# Hole levels from a squared momentum matrix

Holes in a layer of width $L$ between hard walls are described here by a four-band Luttinger model with rounded, GaAs-like parameters. Their wave vector has a component $k_x$ in the plane and $k_z$ across the layer. The wave function is expanded in $N$ sine functions. In the "squared" versions, the matrix of $k_z^2$ is made by multiplying the truncated $k_z$ matrix by itself. The dashed levels use the correct $k_z^2$ elements.

**1. In panel (a), every marker sits on a grey curve, but the dashed levels pass between the markers.** With no field, the truncated $k_z$ matrix and its square share eigenvectors. Each eigenvalue therefore enters the Hamiltonian as a plain number, and out comes a bulk energy. A real wall must combine several bulk waves so that all components vanish there.

**2. Along $k_z$, markers of one colour are spaced by about two units.** Standing waves between walls would advance by one unit, $\pi/L$. A step of $2\pi/L$ belongs to a ring of circumference $L$. Even $N$ gives nearly the odd multiples of $\pi/L$, and odd $N$ gives zero and nearly the even ones.

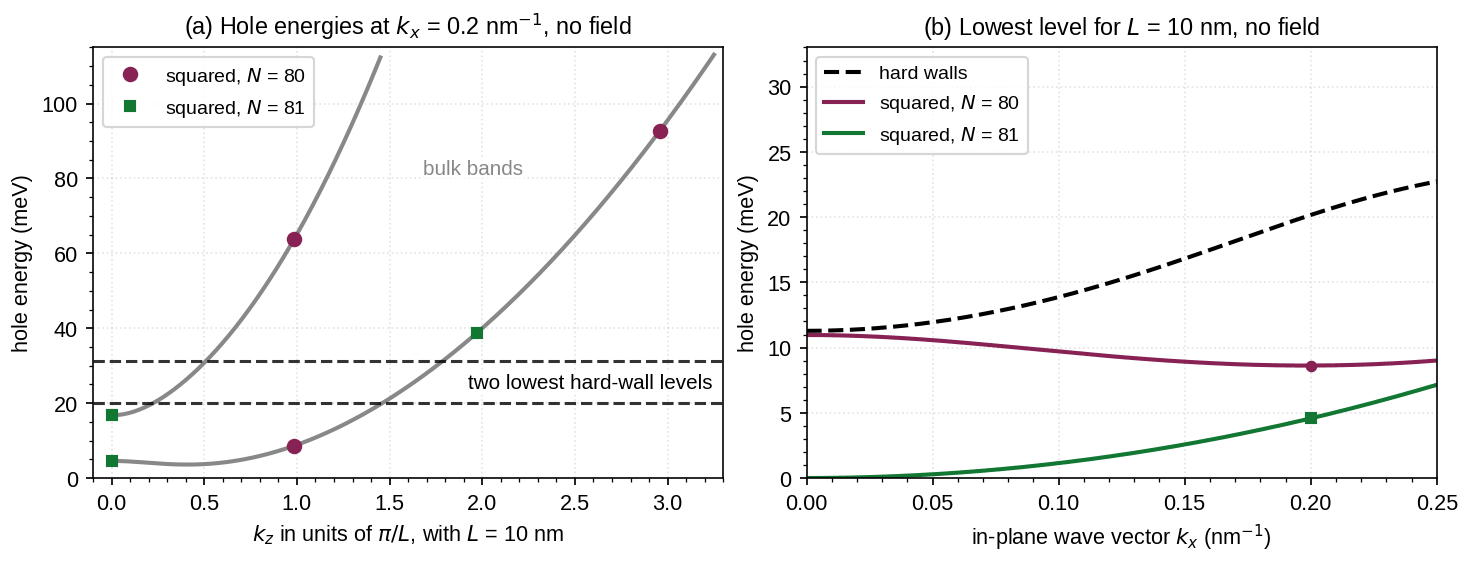

**3. At the left edge of panel (b), one squared curve almost meets the dashed one.** At $k_x=0$ heavy and light holes decouple, and a heavy hole's energy depends only on $k_z^2$. The ring value near $\pi/L$ then happens to match the lowest standing wave. The curve for $N=81$ starts from $k_z=0$, with no confinement energy at all.

**4. Moving right, the dashed and dark red curves bend in opposite directions.** The main coupling between heavy and light holes here is proportional to $k_xk_z$; a weaker one, in $k_x^2$, acts equally in both cases. A bulk wave with $k_z\approx\pi/L$ feels the main coupling directly, and the repulsion from the light band outweighs the in-plane kinetic energy. The lowest sine has zero mean $k_z$, so the main coupling skips the lowest light-hole sine and reaches only higher ones, farther away in energy. The repulsion is weaker, and the level rises. At the dark red marker, the squared result is less than half the hard-wall energy.

**5. More sines will not close that gap.** Going from $N=80$ to $N=640$ moves the first dark red position in panel (a) only from 0.986 to 0.998. The marker creeps along its grey curve towards 1, while the dashed level crosses that curve well to the right.

**6. The grey curves also serve other widths.** They are bulk properties at fixed $k_x$, so a new $L$ leaves them in place and slides the markers along them. The dashed levels belong to $L=10$ nm alone. Take $L=20$ nm and keep the printed axis, whose unit is $\pi/(10\ \text{nm})$. All marker positions halve: even $N$ now starts near 0.5, while odd $N$ still starts at 0. Read the lower grey curve at both places. It dips between them and has not fully recovered at 0.5, so the order of the two lowest squared levels is reversed: even $N$ now lies lower, by a little under 1 meV.